Self partial inductance of a rectangular conductor

A straight bar of length l has a rectangular cross-section of width w and thickness t. It is one segment of a closed circuit. Its self partial inductance, for l much greater than w + t, is

L ≈ (μ0 l/2π) [ ln(2l/(w+t)) + 1/2 + (w+t)/(3l) ].   (1)

The derivation first writes L as an average over pairs of parallel filaments, then evaluates the averages, and finally identifies every term that (1) drops.

Premises and conventions

SI units are used, and ln is the natural logarithm. The premises are these:

(a) The fields are quasi-static, so retardation and displacement current are omitted.
(b) The permeability is μ0 everywhere, including inside the metal.
(c) The current I flows along the bar, in the z direction, with uniform density J = I/(wt).
(d) No currents are induced in other conductors.

In the Coulomb gauge the vector potential of the closed circuit is A(r) = (μ0/4π) ∫ J(r′)/|r − r′| dV′, and the magnetic energy is W = (1/2) ∫ J·A dV. Dividing the circuit into segments i, all carrying the same current I, turns the energy into a double sum:

W = (1/2) I² Σᵢ Σⱼ Lᵢⱼ,
Lᵢⱼ = (μ0/4πI²) ∫ᵢ ∫ⱼ J(r)·J(r′)/|r − r′| dV dV′.   (2)

The loop inductance is therefore the sum of all Lᵢⱼ. The diagonal term Lᵢᵢ is, by definition, the self partial inductance of segment i. It is written L below.

Step 1. Reduction to filaments

Let (x, y) and (x′, y′) be two points of the cross-section, a distance ρ = √[(x − x′)² + (y − y′)²] apart. With uniform J, equation (2) becomes

L = ⟨M(ρ)⟩,
M(ρ) = (μ0/4π) ∫₀ˡ ∫₀ˡ dz dz′ / √[(z − z′)² + ρ²].   (3)

The brackets ⟨ ⟩ denote the average over both points, each distributed uniformly over the rectangle. M(ρ) is the mutual partial inductance of two parallel filaments of length l at separation ρ.

The integrand depends on s = |z − z′| alone. In the square of side l, the pairs with separation between s and s + ds occupy an area 2(l − s) ds. Hence

M(ρ) = (μ0/2π) ∫₀ˡ (l − s)/√(s² + ρ²) ds.

The two parts of this integral are l asinh(l/ρ) and √(l² + ρ²) − ρ. With q = ρ/l,

M(ρ) = (μ0 l/2π) [ asinh(1/q) − √(1 + q²) + q ].   (4)

Step 2. Separation of the leading terms

Put S = √(1 + q²). Since asinh(1/q) = ln[(1 + S)/q], the bracket in (4) can be rewritten without approximation as

ln(2/q) − 1 + q − δ(q),
δ(q) = S − 1 − ln[(1 + S)/2].   (5)

The remainder δ vanishes at q = 0. Its derivative is

δ′(q) = q/S − q/[S(1 + S)] = q/(1 + S).

Because S ≥ 1, this derivative lies between 0 and q/2. Integration from 0 gives

0 ≤ δ(q) ≤ q²/4.   (6)

Now average (5) over the cross-section. Define the geometric mean distance g by ln g = ⟨ln ρ⟩, the arithmetic mean distance by d = ⟨ρ⟩, and Δ = ⟨δ(ρ/l)⟩. Then

L = (μ0 l/2π) [ ln(2l/g) − 1 + d/l − Δ ].   (7)

To bound Δ, the mean square distance is needed. The separation u = |x − x′| of two uniform points on a line of length w has probability density 2(w − u)/w², by the same area count as in Step 1. Therefore ⟨u²⟩ = w²/6. The thickness direction gives t²/6 likewise, so ⟨ρ²⟩ = (w² + t²)/6, and (6) yields

0 ≤ Δ ≤ (w² + t²)/(24 l²).   (8)

Step 3. The geometric mean distance

With v = |y − y′|, the average of any function f(u, v) is

⟨f⟩ = [4/(w²t²)] ∫₀ʷ du ∫₀ᵗ dv (w − u)(t − v) f(u, v).   (9)

Measure lengths in units of w and put k = t/w. The rectangle then has sides 1 and k. Its diagonal v = ku divides it into two triangles.

In the lower triangle, v < ku, substitute v = uτ with 0 < τ < k. The area element is u du dτ, and

ln(ρ/w) = ln u + (1/2) ln(1 + τ²).

Two integrals over u are required:

∫₀¹ u(1 − u)(k − uτ) du = k/6 − τ/12,
∫₀¹ u(1 − u)(k − uτ) ln u du = −5k/36 + 7τ/144.

The second follows from ∫₀¹ uⁿ ln u du = −1/(n + 1)². The lower triangle thus contributes

h(k) = (4/k²) ∫₀ᵏ [ −5k/36 + 7τ/144 + (k/12 − τ/24) ln(1 + τ²) ] dτ

to ⟨ln(ρ/w)⟩. The remaining integrals are

∫₀ᵏ ln(1 + τ²) dτ = k ln(1 + k²) − 2k + 2 arctan k,
∫₀ᵏ τ ln(1 + τ²) dτ = (1/2)[(1 + k²) ln(1 + k²) − k²].

Inserting them and collecting terms gives

h(k) = −25/24 + (2/(3k)) arctan k + (1/4) ln(1 + k²) − [1/(12k²)] ln(1 + k²).   (10)

The total probability in the lower triangle is (4/k²) ∫₀ᵏ (k/6 − τ/12) dτ = 1/2. The upper triangle has the same form with w and t exchanged: lengths are measured in units of t, and k is replaced by 1/k. It also has probability 1/2. Restoring the units of length in each triangle,

ln g = (1/2) ln w + (1/2) ln t + h(t/w) + h(w/t).

The terms (1/2) ln w and (1/2) ln t cancel against parts of the logarithms in h, leaving

ln g = (1/2) ln(w² + t²) + (2w/3t) arctan(t/w) + (2t/3w) arctan(w/t)
 − (w²/12t²) ln(1 + t²/w²) − (t²/12w²) ln(1 + w²/t²) − 25/12.   (11)

Consider a thin strip, t/w → 0. The first arctangent term tends to 2/3, and the first logarithm of the second line contributes −1/12. The other terms containing t vanish. Hence

ln(g/w) → 2/3 − 1/12 − 25/12 = −3/2.   (12)

This limit suggests comparing g with e^(−3/2)(w + t) at every aspect ratio. Define the deviation ε by

ln g = ln(w + t) − 3/2 + ε.   (13)

By (11), ε depends on t/w alone and is unchanged when w and t are exchanged. By (12), it vanishes for a thin strip.

Step 4. The arithmetic mean distance

The same triangles give d. In the lower one, ρ/w = u√(1 + τ²), and the integral over u is

∫₀¹ u²(1 − u)(k − uτ) du = k/12 − τ/20.

With ∫₀ᵏ √(1 + τ²) dτ = (1/2)[k√(1 + k²) + asinh k] and ∫₀ᵏ τ√(1 + τ²) dτ = [(1 + k²)^(3/2) − 1]/3, the contribution of this triangle to d/w is

p(k) = √(1 + k²)/6 + asinh(k)/(6k) − [(1 + k²)^(3/2) − 1]/(15k²).

Adding the upper triangle,

d = w p(t/w) + t p(w/t).   (14)

A simple bound shows where the term (w + t)/3 comes from. For every pair of points, ρ ≤ u + v, while ρ ≥ u and ρ ≥ v. The density used in Step 2 gives ⟨u⟩ = w/3 and ⟨v⟩ = t/3. Therefore

max(w, t)/3 ≤ d ≤ (w + t)/3.

Writing η = (w + t)/3 − d, this is equivalent to

0 ≤ η ≤ min(w, t)/3.   (15)

For a thin strip, d/(w + t) thus tends to 1/3.

The following values come from (11), (13) and (14).

t/w | g/(w+t) | ε | d/(w+t)
1/100 | 0.2232 | 4.1 × 10⁻⁴ | 0.3301
1/10 | 0.2236 | 0.0021 | 0.3078
1/4 | 0.2237 | 0.0025 | 0.2855
1/2 | 0.2236 | 0.0021 | 0.2683
1 | 0.2235 | 0.0018 | 0.2607

For comparison, e^(−3/2) = 0.2231. At each tabulated ratio, ε is positive and smaller than 3/1000. The geometric mean distance is therefore close to a fixed fraction of w + t at these ratios, although the arithmetic mean distance varies more visibly.

Step 5. The result and its dropped terms

Substitute (13) and d = (w + t)/3 − η into (7). The constant becomes 3/2 − 1 = 1/2, and

L = (μ0 l/2π) [ ln(2l/(w+t)) + 1/2 + (w+t)/(3l) − ε − η/l − Δ ].   (16)

Under the premises, (16) is an identity. Omitting ε, η/l and Δ gives equation (1).

The three omitted terms behave differently as the bar is lengthened at fixed cross-section. By (15), η/l is at most min(w, t)/(3l), so it falls at least as fast as 1/l. By (8), Δ falls at least as fast as 1/l². The term ε stays fixed, but the logarithm in (16) grows without bound. The relative error of (1) therefore tends to zero as l/(w + t) tends to infinity.

The plot below shows ε, η/l and the upper bound (8) on Δ against l for a bar of fixed width w = 10 μm and thickness t = 1 μm. The curves of ε and η/l cross at l = 134 μm, and for longer bars ε is the largest of the three omitted terms.

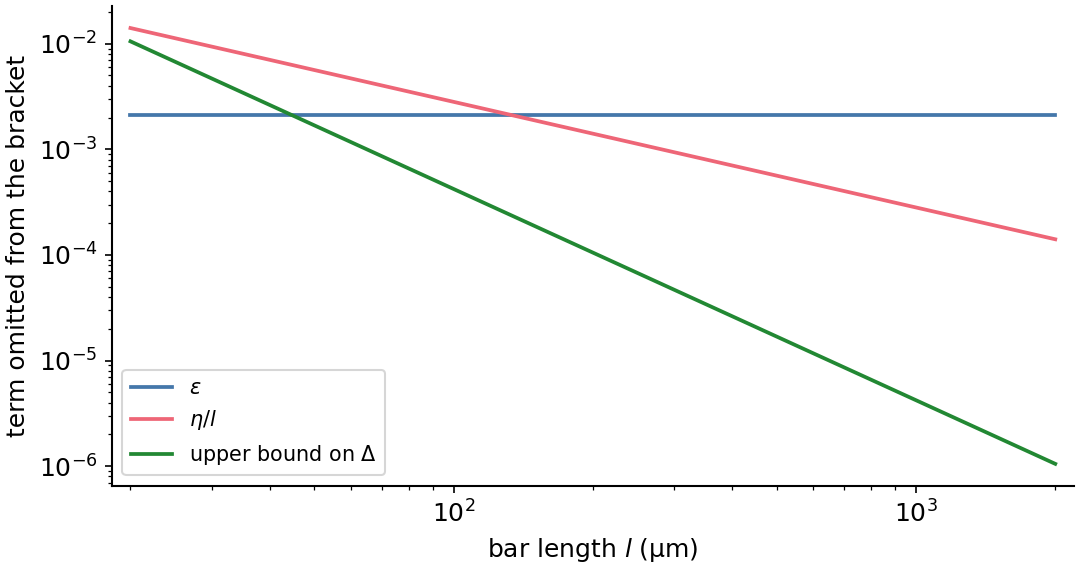

When a finer value is needed, (7) with g from (11) and d from (14) omits Δ alone, and (8) bounds the omission.

Numerical illustration: an aluminium segment in a CMOS metal stack

Take an aluminium segment of thickness t = 1 μm, width w = 10 μm and length l = 500 μm. Premises (a) to (d) are applied to it, so the metal enters through its dimensions, the permeability μ0 and the prescribed uniform current.

The prefactor is μ0 l/2π = 0.1000 nH. The terms in the bracket of (1) are

ln(2l/(w+t)) = 4.510,
1/2,
(w+t)/(3l) = 0.00733.

Their sum is 5.017, and equation (1) gives

L ≈ 0.5017 nH.

This can be checked against the filament average without using (1). Numerical quadrature of (4) over the cross-section, with the weight in (9), gives L = 0.5015 nH. Equation (1) is higher by 0.053 percent.

The identity (16) accounts for the difference. For this segment ε = 0.0021, η/l = 5.6 × 10⁻⁴, and Δ is at most 1.7 × 10⁻⁵. All three are subtracted from the bracket, which is why the quadrature value is the lower one. The largest of them is ε, the deviation of the geometric mean distance from e^(−3/2)(w + t).